\section*{Optomechanically induced transparency: a wrong attempt and its repair}

A pump on the red sideband of an optomechanical cavity opens a narrow window in the cavity's response to a weak probe. The first calculation of that window below is \textbf{wrong}: it uses the single-photon cooperativity where the pump-enhanced one belongs.

\subsection*{Model and conventions}

One optical mode (frequency $\omega_c$, amplitude $a$) couples to one mechanical mode (frequency $\Omega$, amplitude $b$). The amplitudes are classical and noise-free, normalised so that $|a|^2$ and $|b|^2$ count photons and phonons. Frequencies are angular. The energy decay rates are $\kappa$ for the light and $\gamma$ for the motion, and $\kappa_e$ is the part of $\kappa$ due to the input waveguide. We take $\gamma\ll\kappa\ll\Omega$, so the sidebands are resolved.

The interaction energy is $-\hbar g_0|a|^2(b+b^*)$, where $g_0$ is the single-photon coupling rate. In the frame rotating at the pump frequency $\omega_L$, with $\Delta=\omega_L-\omega_c$, the model is
\begin{equation}
\dot a=\left(i\Delta-\frac{\kappa}{2}\right)a+ig_0(b+b^*)a+\sqrt{\kappa_e}\left(s_L+s_pe^{-i\omega t}\right),
\label{eq:a}
\end{equation}
\begin{equation}
\dot b=-\left(i\Omega+\frac{\gamma}{2}\right)b+ig_0|a|^2 .
\label{eq:b}
\end{equation}
A pump of power $P$ has $|s_L|^2=P/\hbar\omega_L$. At each power it is tuned to lie $\Omega$ below the cavity resonance, including the static shift of that resonance by radiation pressure. The probe lies $\omega=\Omega+\delta$ above the pump, so $\delta$ is its detuning from the cavity. We work to first order in its amplitude $s_p$ and abbreviate
\begin{equation}
u=\frac{\kappa}{2}-i\delta,\qquad v=\frac{\gamma}{2}-i\delta,\qquad f=\sqrt{\kappa_e}\,s_p .
\end{equation}
Let $A$ and $B$ be the coefficients of $e^{-i\omega t}$ in $a$ and $b$. Without coupling $A=f/u$, so $r=uA/f$ is the intracavity probe amplitude relative to that of the bare cavity. The window width $\Gamma$ is the full width at half maximum of the dip $1-|r|^2$.

\subsection*{The wrong attempt}

\textbf{Equations (W1) to (W3) are wrong.} The argument runs as follows. With the pump on the red sideband, the resonant process exchanges a probe photon for a phonon. Keep that process and read its rate, $g_0$, from the interaction energy:
\begin{equation}
uA=ig_0B+f,\qquad vB=ig_0A .
\tag{W1}
\end{equation}
Eliminate $B$ and put $u\approx\kappa/2$ near the cavity resonance:
\begin{equation}
r=\frac{uv}{uv+g_0^2}\approx\frac{\gamma/2-i\delta}{\gamma(1+C_0)/2-i\delta}.
\tag{W2}
\end{equation}
Here $C_0=4g_0^2/(\kappa\gamma)$ is the single-photon cooperativity. The wrong answer is then
\begin{equation}
r(0)=\frac{1}{1+C_0},\qquad \Gamma=\gamma(1+C_0).
\tag{W3}
\end{equation}

\subsection*{The symptom}

The pump power appears nowhere in (W3). The predicted window stays the same when the pump is raised, and it survives when the pump is switched off.

Test that last case directly. With $s_L=0$, equations \eqref{eq:a} and \eqref{eq:b} have a steady solution with $a=Ae^{-i\omega t}$ and constant $b$. A single optical tone gives a constant $|a|^2$, so no oscillating force acts on the mechanical mode. The static displacement is of second order in $s_p$ and drops out of the linear response. Hence $r=1$ at $P=0$, whereas (W3) gives $r(0)<1$ for any nonzero $g_0$. A check of dimensions would miss the slip, because $C_0$ is a pure number just as the correct cooperativity is.

\subsection*{The faulty line}

The fault is in (W1); the later algebra follows from it. Both coupling terms in the model are products of two amplitudes. Write $a=\bar a+a_1$ and $b=\bar b+b_1$, where the bars denote the steady state with the pump alone, and choose the pump phase so that $\bar a$ is real and positive. To first order in $a_1$ and $b_1$,
\begin{equation}
\begin{aligned}
|a|^2&=\bar a^2+\bar a\,(a_1+a_1^*),\\
(b+b^*)a&=(\bar b+\bar b^*)(\bar a+a_1)+\bar a\,(b_1+b_1^*).
\end{aligned}
\label{eq:expand}
\end{equation}
The oscillating force is the beat of the probe with the pump, and the light scattered by the motion comes out of the pump. Each process carries a factor $\bar a$. Line (W1) omits both factors, which amounts to fixing the pump at one intracavity photon.

\subsection*{The mended derivation}

The steady state has $\bar b=ig_0\bar a^2/(i\Omega+\gamma/2)$, and the tuning condition reads $\Delta+g_0(\bar b+\bar b^*)=-\Omega$. Equation \eqref{eq:a} then gives the pump photon number $n$, which defines the enhanced coupling $g$:
\begin{equation}
n=\bar a^2=\frac{\kappa_e}{\Omega^2+\kappa^2/4}\,\frac{P}{\hbar\omega_L},\qquad g=g_0\sqrt n .
\label{eq:n}
\end{equation}
Inserting \eqref{eq:expand} into the model and subtracting the steady state leaves
\begin{equation}
\begin{aligned}
\dot a_1&=-(i\Omega+\kappa/2)\,a_1+ig\,(b_1+b_1^*)+fe^{-i\omega t},\\
\dot b_1&=-(i\Omega+\gamma/2)\,b_1+ig\,(a_1+a_1^*).
\end{aligned}
\end{equation}
Put $a_1=Ae^{-i\omega t}+\tilde A^*e^{i\omega t}$ and $b_1=Be^{-i\omega t}+\tilde B^*e^{i\omega t}$. Matching the two exponentials, and conjugating the equations for $e^{i\omega t}$, gives
\begin{equation}
\begin{aligned}
uA&=ig(B+\tilde B)+f, & (u-2i\Omega)\tilde A&=-ig(B+\tilde B),\\
vB&=ig(A+\tilde A), & (v-2i\Omega)\tilde B&=-ig(A+\tilde A).
\end{aligned}
\end{equation}
Eliminating $\tilde A$, $B$ and $\tilde B$ yields
\begin{equation}
r=\frac{uw}{uw+g^2},\qquad w=v\left(1+\frac{iv}{2\Omega}\right)-\frac{g^2}{u-2i\Omega}.
\label{eq:full}
\end{equation}
For $|\delta|\ll\Omega$, the first correction to $w=v$ has relative size $|v|/2\Omega\ll1$. Since $|v|\ge\gamma/2$, the second has relative size at most about $g^2/(\gamma\Omega)$. We add the premise $g^2\ll\gamma\Omega$ and set $w=v$. At $\delta=0$ we have $uv=\kappa\gamma/4$, so
\begin{equation}
\boxed{r(0)=\frac{1}{1+C},\qquad C=\frac{4g^2}{\kappa\gamma}=nC_0 .}
\label{eq:depth}
\end{equation}

For the width, take weak coupling, $g\ll\kappa$. Together with $\gamma\ll\kappa$ this makes $\gamma+4g^2/\kappa\ll\kappa$, so $u\approx\kappa/2$ over detunings of that size. Then
\begin{equation}
r=\frac{\gamma/2-i\delta}{\gamma(1+C)/2-i\delta},\qquad
1-|r|^2=\frac{\gamma^2\left[(1+C)^2-1\right]}{\gamma^2(1+C)^2+4\delta^2}.
\end{equation}
The dip is a Lorentzian that falls to half its height at $\delta=\pm\gamma(1+C)/2$, so
\begin{equation}
\boxed{\Gamma=\gamma(1+C).}
\label{eq:width}
\end{equation}
The symptom is gone: $C$ is proportional to $P$, and the dip vanishes as $P\to0$.

With the output convention $s_{\mathrm{out}}=s_{\mathrm{in}}-\sqrt{\kappa_e}\,a$, the probe's amplitude transmission is $1-\kappa_e r/u$. At critical coupling, $\kappa_e=\kappa/2$, the fraction of probe power transmitted at $\delta=0$ is therefore
\begin{equation}
T=\left(\frac{C}{1+C}\right)^2 .
\label{eq:T}
\end{equation}

\subsection*{Size of the error in a model microtoroid}

Take a model of a silica microtoroid on a chip, critically coupled and pumped at a wavelength of $1550$~nm. Its parameters are assumed round values, and the results belong to this model: $\Omega/2\pi=60$~MHz, $\kappa/2\pi=4$~MHz, $\gamma/2\pi=10$~kHz and $g_0/2\pi=1$~kHz. They give $C_0=0.0001$. The table compares the wrong answer with \eqref{eq:depth}, \eqref{eq:width} and \eqref{eq:T}.

\begin{center}
\begin{tabular}{llllll}
\hline
Calculation & $P$ (mW) & Cooperativity & $r(0)$ & $\Gamma/2\pi$ (kHz) & $T$\\
\hline
wrong & any & $0.0001$ & $0.9999$ & $10.001$ & $0$\\
mended & $0.005$ & $0.345$ & $0.744$ & $13.4$ & $0.066$\\
mended & $0.02$ & $1.38$ & $0.420$ & $23.8$ & $0.336$\\
mended & $0.05$ & $3.45$ & $0.225$ & $44.5$ & $0.601$\\
\hline
\end{tabular}
\end{center}

At $0.05$~mW the cavity holds $n=34458$ pump photons, and $g/2\pi=186$~kHz. The ratios taken as small are $\gamma/\kappa=0.0025$, $\kappa/\Omega=0.067$, $g/\kappa=0.046$ and $g^2/(\gamma\Omega)=0.057$. Evaluating \eqref{eq:full} without these approximations gives $|r(0)|=0.225$, and the dip falls to half its value at $\delta=0$ at two probe frequencies $44.0$~kHz apart. Both figures agree with the last row to within 2 percent.

Replacing $C_0$ by $C=nC_0$ makes the window depend on the pump, as the plot of the dip $1-|r|^2$ against the probe detuning shows for the model microtoroid at the three powers of the table. The mended Lorentzian grows and broadens with $P$, and at $0.05$~mW it nearly coincides with the full response \eqref{eq:full}. The wrong result (W2) reaches only $2.0 \times 10^{-4}$ at any power and cannot be told from zero on this scale.

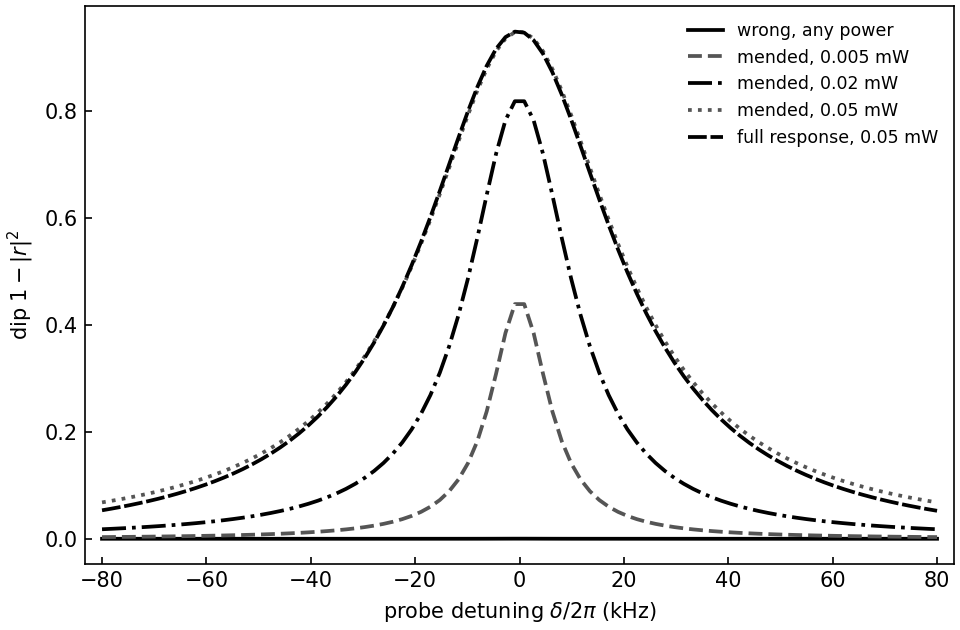

At this power the slip makes the cooperativity too small by the factor $n$. It overestimates the intracavity probe amplitude at $\delta=0$, and underestimates the width, by the same factor
\begin{equation}
\frac{1+C}{1+C_0}=4.45.
\end{equation}
The stored probe energy at $\delta=0$ is overestimated by the square of this, $19.8$. The wrong and mended answers coincide at $n=1$, which by \eqref{eq:n} corresponds in this model to a pump power of $1.45$~nW.